\section*{Superexchange in the three-site cluster: limits, scales and convergence}

\paragraph{Model and sign of $J$.}
Two holes occupy a chain Cu--X--Cu with one orbital per site, the ligand X being O or F. With hole energies measured from the Cu level,
\begin{equation}\label{eq:H}
H=\Delta\sum_\sigma n_{p\sigma}+t\sum_{i,\sigma}(d^\dagger_{i\sigma}p_\sigma+p^\dagger_\sigma d_{i\sigma})+U_d\sum_i n_{i\uparrow}n_{i\downarrow}+U_p n_{p\uparrow}n_{p\downarrow}.
\end{equation}
Here $i=1,2$ labels the Cu sites, $\Delta>0$ is the charge-transfer energy, and $U_d,U_p\ge0$. The two hoppings are taken equal in magnitude, and the orbital phases are chosen to make both positive. The model has no direct Cu--Cu hopping and no intersite Coulomb or exchange term. We define $J=E_T-E_S$ from the lowest triplet and singlet energies. These four states have the spectrum of $J\,\mathbf S_1\cdot\mathbf S_2$ plus a constant, so $J>0$ is antiferromagnetic. Two holes on the ligand cost $W=2\Delta+U_p$.

\paragraph{Where the factors $\sqrt2$ and $2$ come from.}
A triplet has an antisymmetric orbital function, which leaves the configurations $d_1d_2$, $d_1p$ and $d_2p$. One combination of the last two couples to $d_1d_2$ with strength $\sqrt2\,t$, and the other stays at $\Delta$. Singlets also allow double occupancy, and a hop out of a doubly occupied orbital has the element $\sqrt2\,t$ because either hole can move. With the reflection-even singlets ordered as $d_1d_2$, $(d_1p+d_2p)/\sqrt2$, $p^2$, $(d_1^2+d_2^2)/\sqrt2$, the two blocks are
\begin{equation}
H_T=\begin{pmatrix}0&\sqrt2t\\ \sqrt2t&\Delta\end{pmatrix},\qquad
H_S=\begin{pmatrix}0&\sqrt2t&0&0\\ \sqrt2t&\Delta&2t&\sqrt2t\\ 0&2t&W&0\\ 0&\sqrt2t&0&U_d\end{pmatrix}.
\end{equation}
Since $H_T$ is a submatrix of $H_S$, $E_S\le E_T$. The odd singlets form the block $H_T$ with its zero raised to $U_d$, so they do not lie below $E_T$. The triplet energy and its ligand hole number $w$ are independent of both repulsions:
\begin{equation}\label{eq:ET}
E_T=\frac\Delta2-\sqrt{\frac{\Delta^2}4+2t^2},\qquad
w=\frac{E_T^2}{E_T^2+2t^2}=\frac12\Bigl(1-\frac\Delta{\sqrt{\Delta^2+8t^2}}\Bigr).
\end{equation}

\paragraph{An identity for $J$ before any expansion.}
Give the second singlet state the amplitude 1. The other three amplitudes are then $\sqrt2t/E_S$, $2t/(E_S-W)$ and $\sqrt2t/(E_S-U_d)$, and the second row of $H_S$ becomes
\begin{equation}\label{eq:sec}
E_S-\Delta-\frac{2t^2}{E_S}=-\Sigma,\qquad \Sigma=\frac{4t^2}{W-E_S}+\frac{2t^2}{U_d-E_S}.
\end{equation}
The triplet obeys the same equation with $\Sigma=0$. Subtracting one from the other gives
\begin{equation}\label{eq:id}
J=\frac r{1+r}\,\Sigma,\qquad r=\frac{E_TE_S}{2t^2}.
\end{equation}
Both energies are negative, so $J>0$ unless both repulsions are infinite. The two terms of $\Sigma$ are the ligand channel and the metal channel of the exchange. From the amplitudes, the probabilities of one and of two ligand holes in the singlet are
\begin{equation}
P_1=\Bigl[1+\frac{2t^2}{E_S^2}+\frac{4t^2}{(W-E_S)^2}+\frac{2t^2}{(U_d-E_S)^2}\Bigr]^{-1},\qquad P_2=\frac{4t^2P_1}{(W-E_S)^2}.
\end{equation}

\paragraph{What dimensional analysis fixes.}
$J$ is homogeneous of degree one in the four energies, and it is even in $t$ because $p\to-p$ reverses the sign of $t$. Hence
\begin{equation}
J=\Delta\,f(x,U_d/\Delta,U_p/\Delta),\qquad x=t^2/\Delta^2.
\end{equation}
We call the case $U_d=\infty$, $U_p=0$ the minimal cluster. It has the single parameter $x$, so large $\Delta$ and small $t$ are the same limit. If $\nu=\partial\ln J/\partial\ln t$ is its local exponent in $t$, Euler's theorem makes the exponent in $\Delta$ equal to $1-\nu$. The Hellmann--Feynman theorem gives $\partial J/\partial\Delta=w-P_1-2P_2$, and therefore
\begin{equation}\label{eq:nu}
\nu=1+\frac\Delta J(P_1+2P_2-w).
\end{equation}

\paragraph{The minimal cluster in closed form.}
Equation~\eqref{eq:sec} now makes $E_S$ the lowest root of
\begin{equation}\label{eq:cubic}
E(E-\Delta)(E-2\Delta)-2t^2(E-2\Delta)-4t^2E=0.
\end{equation}
The shift $y=E-\Delta$ removes the quadratic term:
\begin{equation}\label{eq:y}
y^3-(\Delta^2+6t^2)y-2t^2\Delta=0.
\end{equation}
Putting $y=-2\rho\cos\theta$ with $\rho^2=(\Delta^2+6t^2)/3$ turns this into $\cos3\theta=-t^2\Delta/\rho^3$, so
\begin{equation}\label{eq:ES}
E_S=\Delta-2\rho\cos\Bigl[\frac13\arccos\Bigl(-\frac{t^2\Delta}{\rho^3}\Bigr)\Bigr].
\end{equation}

\paragraph{Small $t/\Delta$: the terms after fourth order.}
Substituting $E/\Delta=-2x+\eta$ in Eq.~\eqref{eq:cubic} gives
\begin{equation}\label{eq:eta}
-8x^3+(2+6x+12x^2)\eta-(3+6x)\eta^2+\eta^3=0.
\end{equation}
Thus $\eta=4x^3/(1+3x+6x^2)+O(x^6)$. The binomial series of Eq.~\eqref{eq:ET} has the coefficients $(-2)^nC_{n-1}$, with the Catalan numbers $C_m=\binom{2m}{m}/(m+1)$. The two levels are
\begin{align}
E_S/\Delta&=-2x+4x^3-12x^4+12x^5+\dots,\\
E_T/\Delta&=-2x+4x^2-16x^3+80x^4-448x^5+\dots
\end{align}
The terms linear in $x$ cancel in the difference, and the singlet has no $x^2$ term. The result is
\begin{equation}\label{eq:series}
J=J_4\,(1-5x+23x^2-115x^3+\dots),\qquad J_4=\frac{4t^4}{\Delta^3},
\end{equation}
with the local exponent $\nu=4-10x+\dots$ We write $J_6=J_4(1-5x)$ for the sixth-order truncation and $J_P=J_4/(1+5x)$ for the Pad\'e form built from the same two coefficients. Expanding $J_P$ gives $25x^2$ in place of $23x^2$, so $J_P/J=1+2x^2+\dots$, whereas $J_6/J=1-23x^2+\dots$

\paragraph{Fourth order is too large at every $t$.}
The left side of Eq.~\eqref{eq:cubic} is positive at $E=0$ and negative at $E=\Delta$, so two roots are positive and one is negative. By Eq.~\eqref{eq:eta} with $\eta=0$ it is negative at $E=-2t^2/\Delta$, and this point therefore lies below the negative root. Hence $|E_T|<|E_S|<2t^2/\Delta$, which gives $r<2x$ and $\Sigma<2t^2/\Delta$. For the minimal cluster Eq.~\eqref{eq:id} then yields
\begin{equation}
0<J<\frac{J_4}{1+2x}<J_4.
\end{equation}

\paragraph{Large $t/\Delta$: a linear law.}
Insert $y=-\sqrt6\,t+y_1\Delta+y_2\Delta^2/t$ in Eq.~\eqref{eq:y}. The first two orders in $\Delta$ require $12y_1=2$ and $12y_2=\sqrt6\,(3y_1^2-1)$, so $y_1=1/6$ and $y_2=-11\sqrt6/144$. The triplet expands as $E_T=-\sqrt2\,t+\Delta/2-\sqrt2\,\Delta^2/(16t)+\dots$, and
\begin{equation}\label{eq:large}
J=(\sqrt6-\sqrt2)\,t-\frac23\Delta+\frac{11\sqrt6-9\sqrt2}{144}\,\frac{\Delta^2}t+\dots
\end{equation}
The exchange stays finite as $\Delta\to0$, where $J_4$ diverges, and the exponent $\nu$ tends to 1.

\paragraph{Which level limits the convergence.}
The radius of convergence of Eq.~\eqref{eq:series} is the distance to the nearest singularity in the complex $x$ plane. The triplet has a square-root branch point at $x=-1/8$. The singlet can be singular where two roots of Eq.~\eqref{eq:y} coincide, that is, where
\begin{equation}
(1+6x)^3-27x^2=216x^3+81x^2+18x+1=0.
\end{equation}
This polynomial increases monotonically on the real axis. It has one real zero, $x_r=-0.0765$, and a complex pair whose modulus follows from the product of the zeros: $|x_c|=(-216x_r)^{-1/2}=0.246$.

Although $|x_r|<1/8$, this point does not limit the series. Between $0$ and $x_r$ the three roots are real and distinct. At $x_r$ the double root is $y=-3x_r\Delta/(1+6x_r)=0.425\,\Delta$, and since the roots sum to zero the third is negative. The collision is therefore between the two excited singlets, and $E_S$ is analytic there. If $E_S$ were also regular at the complex pair, it would be an entire function growing no faster than $|x|^{1/2}$, hence a constant by Liouville's theorem. Its radius is thus $|x_c|$, which exceeds $1/8$.

The singlet cannot cancel the triplet branch point, so the series for $J$ has the radius
\begin{equation}\label{eq:radius}
x=\frac18,\qquad \frac t\Delta=\frac1{2\sqrt2}=0.354.
\end{equation}
The triplet also controls the high orders. By Stirling's formula for $C_{n-1}$, the coefficient $j_n$ of $x^n$ in $J/\Delta$ behaves as
\begin{equation}
j_n\simeq\frac{(-8)^n}{4\sqrt\pi\,n^{3/2}}\qquad(n\to\infty).
\end{equation}
The ratio $|j_{n+1}/j_n|$ tends to 8, but its first three values are $5$, $23/5$ and $5$. For $1/8<x<1/5$ the four terms shown in Eq.~\eqref{eq:series} therefore decrease in magnitude although the series diverges.

\paragraph{Where the crossovers in $t/\Delta$ lie.}
Equations~\eqref{eq:ET}, \eqref{eq:ES} and \eqref{eq:nu} give these values for the minimal cluster.
\begin{center}
\begin{tabular}{ccccc}
$t/\Delta$&$J_4/J$&$J_6/J$&$J_P/J$&$\nu$\\ \hline
0.1&1.05&$0.998$&1.0002&3.90\\
0.2&1.20&$0.963$&1.0031&3.65\\
0.4&1.87&$0.373$&1.04&3.00\\
0.8&5.18&$-11.4$&1.23&2.07\\
1.6&24.7&$-292$&1.79&1.49
\end{tabular}
\end{center}
Fourth order is too large by a tenth at $t/\Delta=0.141$, by a factor 1.67 at the radius of convergence, and by a factor 2 at $t/\Delta=0.427$. The truncation $J_6$ changes sign at $t/\Delta=1/\sqrt5$. The leading terms of Eqs.~\eqref{eq:series} and \eqref{eq:large} cross at $t/\Delta=[(\sqrt6-\sqrt2)/4]^{1/3}=0.637$, so the series diverges before the crossover to the linear law is reached. Neither level has a singularity at positive $x$, and $J$ passes smoothly through the point~\eqref{eq:radius}.

The plot below shows $J/\Delta$ against $t/\Delta$ on logarithmic axes for the minimal cluster ($U_d=\infty$, $U_p=0$), together with $J_4$, $J_P$ and the leading term of Eq.~\eqref{eq:large}. The exact curve bends from the $t^4$ law towards the linear law and stays below both, with no feature at the radius of convergence, $t/\Delta=0.354$. The Pad\'e form still follows it closely there, but grows as $t^2$ at large $t/\Delta$ and so misses the linear law.

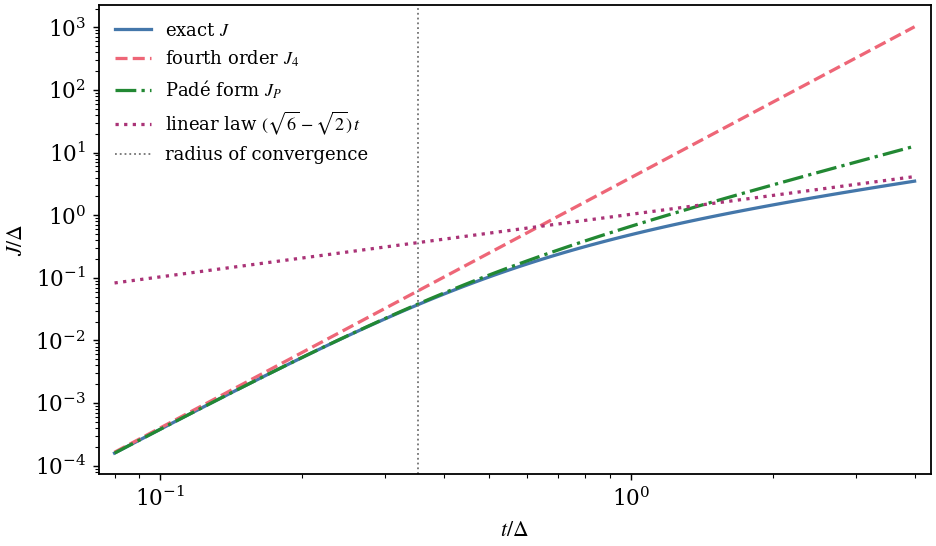

\paragraph{Sixth order at finite repulsions.}
For fixed $U_d>0$ and $U_p$, define $a=4/W+2/U_d$ and $b=4/W^2+2/U_d^2$, so that $\Sigma=t^2(a+bE_S+\dots)$. One iteration of Eq.~\eqref{eq:sec} in the form $E_S=-2t^2/(\Delta-E_S-\Sigma)$ gives $E_S=-2\Delta x[1-(2-a\Delta)x+\dots]$, and $E_T$ follows on setting $a=0$. The two factors of Eq.~\eqref{eq:id} become
\begin{equation}
\frac r{1+r}=2x[1-(6-a\Delta)x+\dots],\qquad \Sigma=at^2\Bigl[1-\frac{2b\Delta}a x+\dots\Bigr].
\end{equation}
Their product is $J=J_4(1-\kappa x+\dots)$, with
\begin{equation}\label{eq:gen}
J_4=\frac{4t^4}{\Delta^2}\Bigl(\frac1{U_d}+\frac2W\Bigr),\qquad
\kappa=6-a\Delta+\frac{2b\Delta}a=6-\frac{4\Delta}W\,\frac{U_d+2W}{2U_d+W}.
\end{equation}
The 6 comes from the saturation of the ligand hole number, $w=2x(1-6x+\dots)$, the second term from the extra binding of the singlet, and the third from the shift of the denominators in $\Sigma$. In the minimal cluster they add up to $6-2+1=5$. Since $W\ge2\Delta$ and the last fraction lies between $1/2$ and 2, finite repulsions give $2<\kappa<6$: sixth order lowers $J$ for all of them. From here on $J_6$ and $J_P$ are formed with this $J_4$ and with $\kappa$ in place of 5.

\paragraph{Small and large $U_p$.}
The ligand repulsion acts on the singlet through the state $p^2$. First-order perturbation theory gives
\begin{equation}
J=J|_{U_p=0}-P_2U_p+O(U_p^2),
\end{equation}
with $P_2$ taken at $U_p=0$. For $U_d=\infty$ and small $x$, Eq.~\eqref{eq:gen} reduces to $J_4=8t^4/[\Delta^2(2\Delta+U_p)]$, so the crossover lies at $U_p=2\Delta$, where $J_4$ is halved.

For $U_d=\infty$ and large $W$, $J$ is small at any $t/\Delta$. Putting $E_S=E_T-J$ in Eq.~\eqref{eq:id} gives $r/(1+r)=w[1+(1-w)J/|E_T|+\dots]$ and $\Sigma=(4t^2/W)(1-|E_T|/W+\dots)$. With $w(1-w)=2t^2/(\Delta^2+8t^2)$, one iteration yields
\begin{equation}
J=\frac{4t^2w}W\Bigl[1+\frac1W\Bigl(\frac{8t^4}{(\Delta^2+8t^2)|E_T|}-|E_T|\Bigr)+O(W^{-2})\Bigr].
\end{equation}
This expansion keeps the triplet square root unexpanded and is not subject to the limit~\eqref{eq:radius}.

\paragraph{Large $U_d$, and why large $\Delta$ competes with it.}
Eliminating the last state of $H_S$ lowers the second diagonal element by $2t^2/U_d$ to leading order, so
\begin{equation}
J=J|_{U_d=\infty}+\frac{2t^2P_1}{U_d}+O(U_d^{-2}),
\end{equation}
with $P_1$ taken at $U_d=\infty$. At small $x$ the two channels in Eq.~\eqref{eq:gen} are equal when
\begin{equation}\label{eq:cross}
U_d=W/2=\Delta+U_p/2.
\end{equation}
The ligand channel dominates for larger $U_d$, the charge-transfer side, and the metal channel for smaller $U_d$, the Mott--Hubbard side. With $\tau=t^2/\Delta$ we have $J_4=(4\tau^2/U_d)(1+2U_d/W)$. As $\Delta\to\infty$ at fixed $U_d$, $J$ therefore falls as $\Delta^{-2}$. The $\Delta^{-3}$ law of the minimal cluster requires $t,U_p\ll\Delta\ll U_d$.

\paragraph{Small $U_d$.}
Without repulsions the holes are independent, with one-hole levels $E_T$, $0$ and $\Delta-E_T$. The lowest orbital has weight $w$ on the ligand and $(1-w)/2$ on each Cu. The singlet puts both holes in it, while the triplet puts one in the level at zero. To first order in the repulsions,
\begin{equation}
J=|E_T|-\tfrac12(1-w)^2U_d-w^2U_p+\dots
\end{equation}
For $t\to\infty$ at fixed repulsions, $w\to1/2$ and $J=\sqrt2\,t-\Delta/2-U_d/8-U_p/4+O(1/t)$. The slope differs from that of Eq.~\eqref{eq:large}, so the limits $t\to\infty$ and $U_d\to\infty$ of $J/t$ do not commute.

To join this regime to fourth order, let $x\to0$ at fixed $U_d/\tau$. Then $E_T\to-2\tau$, $r\to0$, and the metal channel dominates $\Sigma$. Equation~\eqref{eq:id} becomes $J=2\tau(2\tau+J)/(U_d+2\tau+J)$, whose positive solution is
\begin{equation}
J=\sqrt{U_d^2/4+4\tau^2}-U_d/2.
\end{equation}
This is $2\tau-U_d/2+\dots$ for $U_d\ll\tau$ and $(4\tau^2/U_d)(1-4\tau^2/U_d^2+\dots)$ for $U_d\gg\tau$. The leading terms cross at $U_d=2\tau$, and the series in $\tau$ has the radius $U_d/4$. Fourth order thus needs $4\tau\ll U_d$ as well as $\kappa x\ll1$.

\paragraph{Unequal hoppings.}
Let the two Cu orbitals couple to the ligand with $t_1$ and $t_2$, at $U_d>0$. Each sign can be absorbed in an orbital phase, so $J$ is a symmetric power series in $t_1^2$ and $t_2^2$. Without hopping, every other configuration lies at least $\min(\Delta,U_d)$ above $d_1d_2$. If one hopping vanishes and the other is small enough, the lowest states therefore keep one hole on the decoupled Cu, whose spin is free, and $J=0$. The series therefore has the form $t_1^2t_2^2[A+B(t_1^2+t_2^2)+\dots]$, and the case $t_1=t_2$ fixes $A$ and $B$:
\begin{equation}\label{eq:t12}
J=\frac{4t_1^2t_2^2}{\Delta^2}\Bigl(\frac1{U_d}+\frac2W\Bigr)\Bigl[1-\kappa\,\frac{t_1^2+t_2^2}{2\Delta^2}+\dots\Bigr].
\end{equation}
As $t_2\to0$ the exchange vanishes, but its relative sixth-order correction tends to half the value for two hoppings equal to $t_1$.

\paragraph{Numbers for a fluoride bond.}
We model a bond of the K$_2$CuF$_4$ type by Eq.~\eqref{eq:H} with the assumed values $\Delta=6$~eV, $t=1.2$~eV, $U_d=9$~eV and $U_p=4$~eV, both hole orbitals at first pointing at the ligand. A more covalent comparison bond has an assumed $\Delta=3$~eV and the same other parameters. The results belong to these models and not to a compound. The columns marked minimal replace the repulsions by $U_d=\infty$, $U_p=0$, and the last row solves Eq.~\eqref{eq:sec}.
\begin{center}
\begin{tabular}{lcccc}
&\multicolumn{2}{c}{fluoride, $t/\Delta=0.2$}&\multicolumn{2}{c}{covalent, $t/\Delta=0.4$}\\
&minimal&finite $U$&minimal&finite $U$\\ \hline
$\kappa$&5&4.19&5&4.76\\
$J_4$ (meV)&38.4&54.4&307&287\\
$J_6$ (meV)&30.7&45.3&61.4&68.5\\
$J_P$ (meV)&32&46.6&171&163\\
$J$ (meV)&31.9&46.4&165&161
\end{tabular}
\end{center}
At this hopping the minimal series converges for $\Delta>2\sqrt2\,t=3.39$~eV, and the excess of $J_4$ falls to a tenth at $\Delta=8.52$~eV. The fluoride model lies between these two values: its series converges, yet $J_4$ is too large by 20 per cent. The covalent model lies in the window $1/8<x<1/5$, where the first terms decrease and the series diverges, and its $J_4$ is too large by a factor 1.87.

With the finite repulsions the fluoride model has $4\tau/U_d=0.107$ and $\kappa x=0.168$, and $J_4$ is too large by 17 per cent. In both fluoride columns $J_P$ is within one per cent of $J$. The crossover~\eqref{eq:cross} lies at $\Delta=7$~eV, and the metal channel supplies 47 per cent of $J_4$. This gain outweighs the loss caused by $U_p$, so $J$ is 1.45 times its minimal-cluster value.

If one hole orbital of the fluoride model is turned so that its hopping drops to an assumed $t_2=0.3$~eV, with $t_1=t$ and the finite repulsions, Eq.~\eqref{eq:t12} gives $J=3.10$~meV. Diagonalising the two-hole Hamiltonian with these hoppings gives 3.14~meV.